\section*{Forces, torques and rigid motion from an invariant exchange-correlation energy}

An adiabatic exchange-correlation (xc) potential is evaluated from the density at one instant. This guide derives what the potential inherits when it comes from an energy that ignores where the density sits and how it is oriented. At each \textbf{Predict} line, cover the text below it and write down your answer first.

\subsection*{1. Premises and conventions}

Consider $N$ electrons of mass $m$ and charge $-e$. All potentials $v$ are potential energies. The Kohn--Sham orbitals obey
\begin{equation}
i\hbar\,\partial_t\varphi_j=\left[-\frac{\hbar^2}{2m}\nabla^2+v_{\rm ext}+v_{\rm H}+v_{\rm xc}\right]\varphi_j ,
\label{ks}
\end{equation}
and the density $n$ is the sum of $|\varphi_j|^2$ over occupied spin orbitals. The premises are:
\begin{itemize}
\item[(P1)] $E_{\rm xc}[n]$ is defined on a convex set of smooth positive densities, closed under translations and rotations and including different particle numbers. Its derivative along any admissible change $\eta$ is
\begin{equation}
\left.\frac{d}{d\lambda}E_{\rm xc}[n+\lambda\eta]\right|_{\lambda=0}=\int v_{\rm xc}[n](\mathbf r)\,\eta(\mathbf r)\,d^3r .
\label{fd}
\end{equation}
\item[(P2)] The potential is adiabatic: $v_{\rm xc}(\mathbf r,t)=v_{\rm xc}[n(\cdot,t)](\mathbf r)$.
\item[(P3)] $E_{\rm xc}[n]$ is unchanged when $n$ is translated or rotated.
\item[(P4)] Densities decay fast enough that the integrals exist and surface terms at infinity vanish.
\end{itemize}
The net xc force and torque on the electrons are
\begin{equation}
\mathbf F_{\rm xc}=-\int n\,\nabla v_{\rm xc}\,d^3r,\qquad
\mathbf T_{\rm xc}=-\int n\,\mathbf r\times\nabla v_{\rm xc}\,d^3r .
\label{ft}
\end{equation}

\subsection*{2. Translation gives zero force}

Shift the density by $\mathbf a$, so that $n_{\mathbf a}(\mathbf r)=n(\mathbf r-\mathbf a)$. By (P3), $E_{\rm xc}[n_{\mathbf a}]$ does not depend on $\mathbf a$.

\textbf{Predict:} what is the first-order change of the density, and what does equation (\ref{fd}) make of it?

For small $\mathbf a$ the change is $-\mathbf a\cdot\nabla n$. Inserting it in (\ref{fd}) gives
\begin{equation}
0=-\mathbf a\cdot\int v_{\rm xc}\nabla n\,d^3r
=\mathbf a\cdot\int n\,\nabla v_{\rm xc}\,d^3r=-\mathbf a\cdot\mathbf F_{\rm xc}.
\label{zf}
\end{equation}
The second equality is an integration by parts, whose surface term vanishes by (P4). Since $\mathbf a$ is arbitrary, $\mathbf F_{\rm xc}=0$. By (P2) the argument applies at every instant, with $n(\cdot,t)$ as the density.

\subsection*{3. Rotation gives zero torque}

A rotation through a small angle vector $\boldsymbol\theta$ takes $\mathbf r$ to $\mathbf r+\boldsymbol\theta\times\mathbf r$. The rotated density at $\mathbf r$ is the old density at the point that was carried there, $\mathbf r-\boldsymbol\theta\times\mathbf r$.

\textbf{Predict:} write the density change so that $\boldsymbol\theta$ stands in front.

The cyclic rule for the triple product gives
\begin{equation}
\delta n=-(\boldsymbol\theta\times\mathbf r)\cdot\nabla n=-\boldsymbol\theta\cdot(\mathbf r\times\nabla n).
\label{rot}
\end{equation}
Invariance therefore requires $\int v_{\rm xc}\,\mathbf r\times\nabla n\,d^3r=0$. In components, with summation over repeated indices,
\begin{equation}
\epsilon_{ijk}\int v_{\rm xc}r_j\partial_k n\,d^3r
=-\epsilon_{ijk}\int n\left(\delta_{jk}v_{\rm xc}+r_j\partial_k v_{\rm xc}\right)d^3r .
\label{tp}
\end{equation}
The term with $\delta_{jk}$ vanishes because $\epsilon_{ijk}$ is antisymmetric in $j$ and $k$. The rest is the component $T_{{\rm xc},i}$, so $\mathbf T_{\rm xc}=0$.

The Hartree energy depends on the density through distances between pairs of points. It is invariant too, and the same two arguments give zero net Hartree force and torque.

\subsection*{4. Invariance also gives covariance}

Zero force is one integral condition. Rigid motion needs a statement at each point.

\textbf{Predict:} if the density is shifted by $\mathbf a$, what happens to the potential?

Shift both $n$ and a test change $\eta$. By (P3), $E_{\rm xc}[n_{\mathbf a}+\lambda\eta_{\mathbf a}]=E_{\rm xc}[n+\lambda\eta]$. Differentiating at $\lambda=0$ and renaming the integration variable on the left gives
\begin{equation}
\int v_{\rm xc}[n_{\mathbf a}](\mathbf r+\mathbf a)\,\eta(\mathbf r)\,d^3r
=\int v_{\rm xc}[n](\mathbf r)\,\eta(\mathbf r)\,d^3r .
\label{co1}
\end{equation}
Since $\eta$ is arbitrary,
\begin{equation}
v_{\rm xc}[n_{\mathbf a}](\mathbf r)=v_{\rm xc}[n](\mathbf r-\mathbf a).
\label{cov}
\end{equation}
The potential travels with the density. A rotation preserves volume, so the same substitution shows that the potential also turns with the density. The Hartree potential obeys (\ref{cov}) for the same reason.

\subsection*{5. The harmonic potential theorem}

Place the electrons in a harmonic well and apply a laser field $\boldsymbol{\mathcal E}(t)$ that is uniform over the system:
\begin{equation}
v_{\rm ext}=v_0(\mathbf r)+e\boldsymbol{\mathcal E}(t)\cdot\mathbf r,\qquad
v_0(\mathbf r)=\frac m2\,\mathbf r\cdot\Omega\,\mathbf r ,
\label{ho}
\end{equation}
where $\Omega$ is a constant symmetric matrix of squared frequencies. Before the pulse the orbitals are stationary, with density $n_0$:
\begin{equation}
\left[-\frac{\hbar^2}{2m}\nabla^2+v_0+v_{\rm H}[n_0]+v_{\rm xc}[n_0]\right]\phi_j=\varepsilon_j\phi_j .
\label{st}
\end{equation}

\textbf{Predict:} which phase must accompany a rigid shift $\mathbf X(t)$ so that each electron gains the momentum $m\dot{\mathbf X}$?

A phase linear in $\mathbf r$ does so. Try
\begin{equation}
\varphi_j(\mathbf r,t)=e^{i[m\dot{\mathbf X}\cdot\mathbf r-S(t)-\varepsilon_jt]/\hbar}\,\phi_j(\mathbf u),\qquad \mathbf u=\mathbf r-\mathbf X(t),
\label{an}
\end{equation}
with $\mathbf X=\dot{\mathbf X}=0$ and $S=0$ at the start. Apart from the common phase factor, the time derivative is
\begin{equation}
i\hbar\,\partial_t\varphi_j\;\to\;\left(-m\ddot{\mathbf X}\cdot\mathbf r+\dot S+\varepsilon_j\right)\phi_j(\mathbf u)-i\hbar\dot{\mathbf X}\cdot\nabla\phi_j(\mathbf u),
\label{dt}
\end{equation}
and the kinetic term is
\begin{equation}
-\frac{\hbar^2}{2m}\nabla^2\varphi_j\;\to\;-\frac{\hbar^2}{2m}\nabla^2\phi_j(\mathbf u)-i\hbar\dot{\mathbf X}\cdot\nabla\phi_j(\mathbf u)+\frac m2\dot{\mathbf X}^2\phi_j(\mathbf u).
\label{ke}
\end{equation}
The gradient terms cancel in (\ref{ks}). Equation (\ref{st}), taken at $\mathbf u$, replaces the remaining Laplacian. The phases drop out of the density, so $n(\mathbf r,t)=n_0(\mathbf u)$, and by (\ref{cov}) the Hartree and xc potentials at $\mathbf r$ equal their static values at $\mathbf u$. They cancel as well. What remains is
\begin{equation}
v_0(\mathbf r)+e\boldsymbol{\mathcal E}\cdot\mathbf r
=v_0(\mathbf r-\mathbf X)-m\ddot{\mathbf X}\cdot\mathbf r+\dot S-\frac m2\dot{\mathbf X}^2 .
\label{rest}
\end{equation}

\textbf{Predict:} the quadratic terms cancel. What do the linear and constant terms demand?

Expanding $v_0(\mathbf r-\mathbf X)$ and comparing powers of $\mathbf r$ gives
\begin{equation}
m\ddot{\mathbf X}=-m\Omega\mathbf X-e\boldsymbol{\mathcal E}(t),\qquad
\dot S=\frac m2\dot{\mathbf X}^2-\frac m2\mathbf X\cdot\Omega\mathbf X .
\label{hpt}
\end{equation}
Both equations can be solved from the stated initial values, so (\ref{an}) solves (\ref{ks}). The density moves rigidly along the path of a classical driven oscillator. This is the harmonic potential theorem.

\subsection*{6. Which step needs which condition?}

Section 5 used covariance. The zero-force condition enters when the initial state is not stationary. Let $\mathbf R$ be the centre of the density. Ehrenfest's theorem for the orbitals, together with zero Hartree force, gives for any $v_{\rm ext}$
\begin{equation}
mN\ddot{\mathbf R}=-\int n\,\nabla v_{\rm ext}\,d^3r+\mathbf F_{\rm xc}.
\label{com}
\end{equation}
In the interacting system the pair forces cancel, and its centre obeys (\ref{com}) without the last term. With $\mathbf F_{\rm xc}=0$ the Kohn--Sham centre obeys the same law. In the well (\ref{ho}) this law reads $m\ddot{\mathbf R}=-m\Omega\mathbf R-e\boldsymbol{\mathcal E}$ for any initial state.

\textbf{Predict:} can a potential be covariant and still push the whole system?

Take a model potential built from the local density and the length of its gradient:
\begin{equation}
v_{\rm M}=v_{\rm x}(n)+\gamma\kappa\ell^2\,|\nabla n|^2n^{-5/3},
\label{vm}
\end{equation}
with constants $\gamma$, $\kappa$, $\ell$ and a local function $v_{\rm x}$. Both ingredients move and turn with the density, so $v_{\rm M}$ is covariant. Suppose it were the functional derivative of some energy $E$. By covariance, $E[n_{\mathbf a}]-E[n]$ would have zero derivative along every change of $n$. On a convex set it would then depend on $\mathbf a$ alone, and its slope at $\mathbf a=0$, which is minus the net force, would be the same for all densities.

For a density with $n(-\mathbf r)=n(\mathbf r)$, $v_{\rm M}$ is even, its gradient is odd, and the force is zero. Hence one density with a nonzero force proves that $v_{\rm M}$ is no functional derivative. Section 7 supplies one.

The rigid motion of Section 5 survives for such a potential if (\ref{st}) has a solution, because that proof used covariance. Force balance in the static state, however, reads $mN\Omega\mathbf R_0=\mathbf F_{\rm M}[n_0]$, so a nonzero force displaces the resting centre $\mathbf R_0$.

\subsection*{7. Illustration: a double quantum dot in a laser pulse}

The adiabatic local density approximation (ALDA) uses $E_{\rm xc}=\int\epsilon(n)\,d^3r$. Changing the integration variable shows that this energy is invariant. Take its exchange part for unpolarised spins, with the pair interaction $\kappa/|\mathbf r-\mathbf r'|$ and $\kappa=e^2/(4\pi\varepsilon_0\varepsilon_r)$:
\begin{equation}
\epsilon=-\frac34\left(\frac3\pi\right)^{1/3}\kappa\,n^{4/3},\qquad
v_{\rm x}=\frac{d\epsilon}{dn}=-\left(\frac3\pi\right)^{1/3}\kappa\,n^{1/3}.
\label{lda}
\end{equation}

\textbf{Predict:} can the force density $-n\nabla v_{\rm x}$ be written as a gradient?

Yes. It equals $-\nabla P$, with
\begin{equation}
P=n\frac{d\epsilon}{dn}-\epsilon=-\frac14\left(\frac3\pi\right)^{1/3}\kappa\,n^{4/3}.
\label{pr}
\end{equation}

The model system is a semiconductor double dot with $N=2$ electrons, an assumed relative permittivity of 12 and an assumed dot length $\ell$ of 10 nm. During the pulse the density is taken to be lopsided along $z$:
\begin{equation}
n=\frac{N}{\pi\ell^3}e^{-(x^2+y^2)/\ell^2}p(z/\ell),\quad
p(s)=\frac{w\,e^{-(s-1)^2}+(1-w)\,e^{-(s+1)^2}}{\sqrt\pi},
\label{dens}
\end{equation}
with an assumed weight $w$ of 0.7 on the right-hand dot. The transverse integral of $n^{4/3}$ contributes the factor
\begin{equation}
g=\frac34\,\pi^{-1/3}N^{4/3}.
\label{g}
\end{equation}
Integrating $-\partial_zP$ over $z>0$ leaves $P$ on the plane $z=0$. The ALDA exchange force on the right half is thus
\begin{equation}
F_{>}=-\frac14\left(\frac3\pi\right)^{1/3}g\,\frac{\kappa}{\ell^2}\,p(0)^{4/3}.
\label{fr}
\end{equation}
Its value is −0.0468 meV/nm. The left half feels 0.0468 meV/nm, and the sum is zero, as Section 2 requires.

Now use $v_{\rm M}$ with an assumed strength $\gamma$ of 0.1. Its local part gives no net force. After an integration by parts, the gradient part gives $\gamma\kappa\ell^2\int|\nabla n|^2n^{-5/3}\partial_zn\,d^3r$. The transverse part of $|\nabla n|^2$ multiplies $\int p^{1/3}p'\,ds=0$. The longitudinal part leaves
\begin{equation}
F_{\rm M}=\gamma\,g\,\frac{\kappa}{\ell^2}\int_{-\infty}^{\infty}\frac{(p')^3}{p^{5/3}}\,ds .
\label{fm}
\end{equation}
This is −0.0550 meV/nm: a net self-force along $-z$, which proves that $v_{\rm M}$ is no functional derivative. Per electron it equals the force of a field of magnitude $|F_{\rm M}|/(Ne)$, or 275 V/cm. At an instant when the laser field is 1000 V/cm, the spurious force is 0.275 times the laser force in magnitude. For the same density, the ALDA adds no net force to the laser and the confining well.

The plot below shows what each slice along $z$ contributes to the two net forces, with $-\partial_zP$ integrated over the transverse plane for the ALDA and the integrand of (\ref{fm}) for $v_{\rm M}$, at $w=0.7$, $\gamma=0.1$, $\ell=10$ nm and $\varepsilon_r=12$. The positive and negative areas under the ALDA curve cancel. For $v_{\rm M}$ the deep negative lobe on the outer side of the right-hand dot is not balanced, and a net force along $-z$ remains.

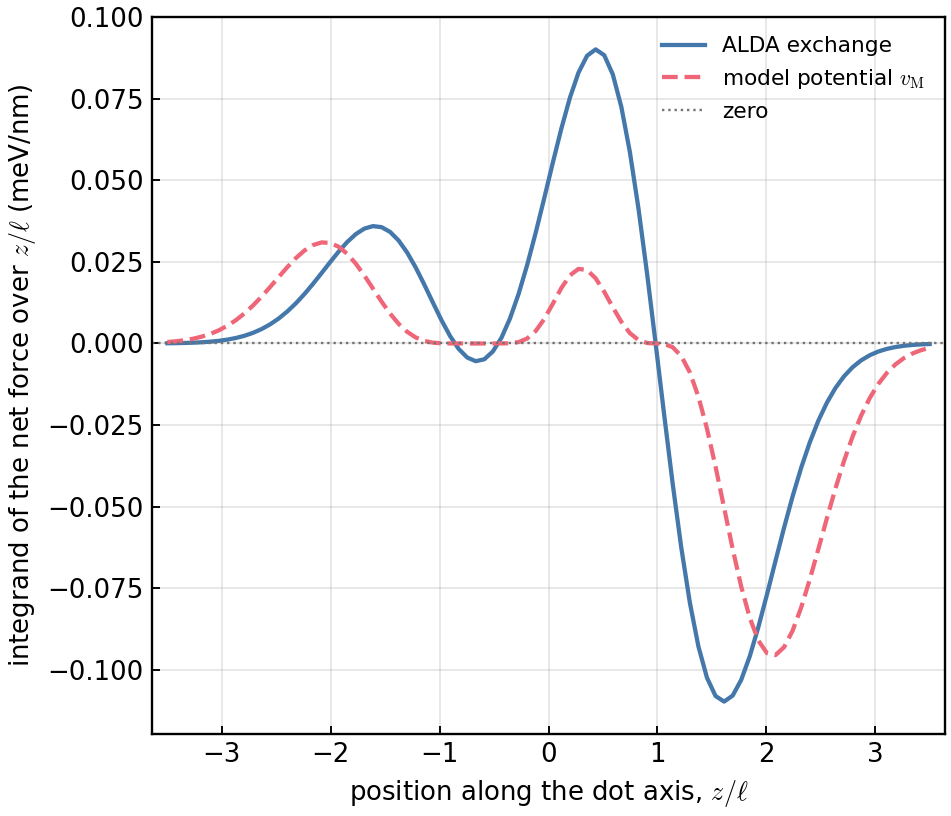

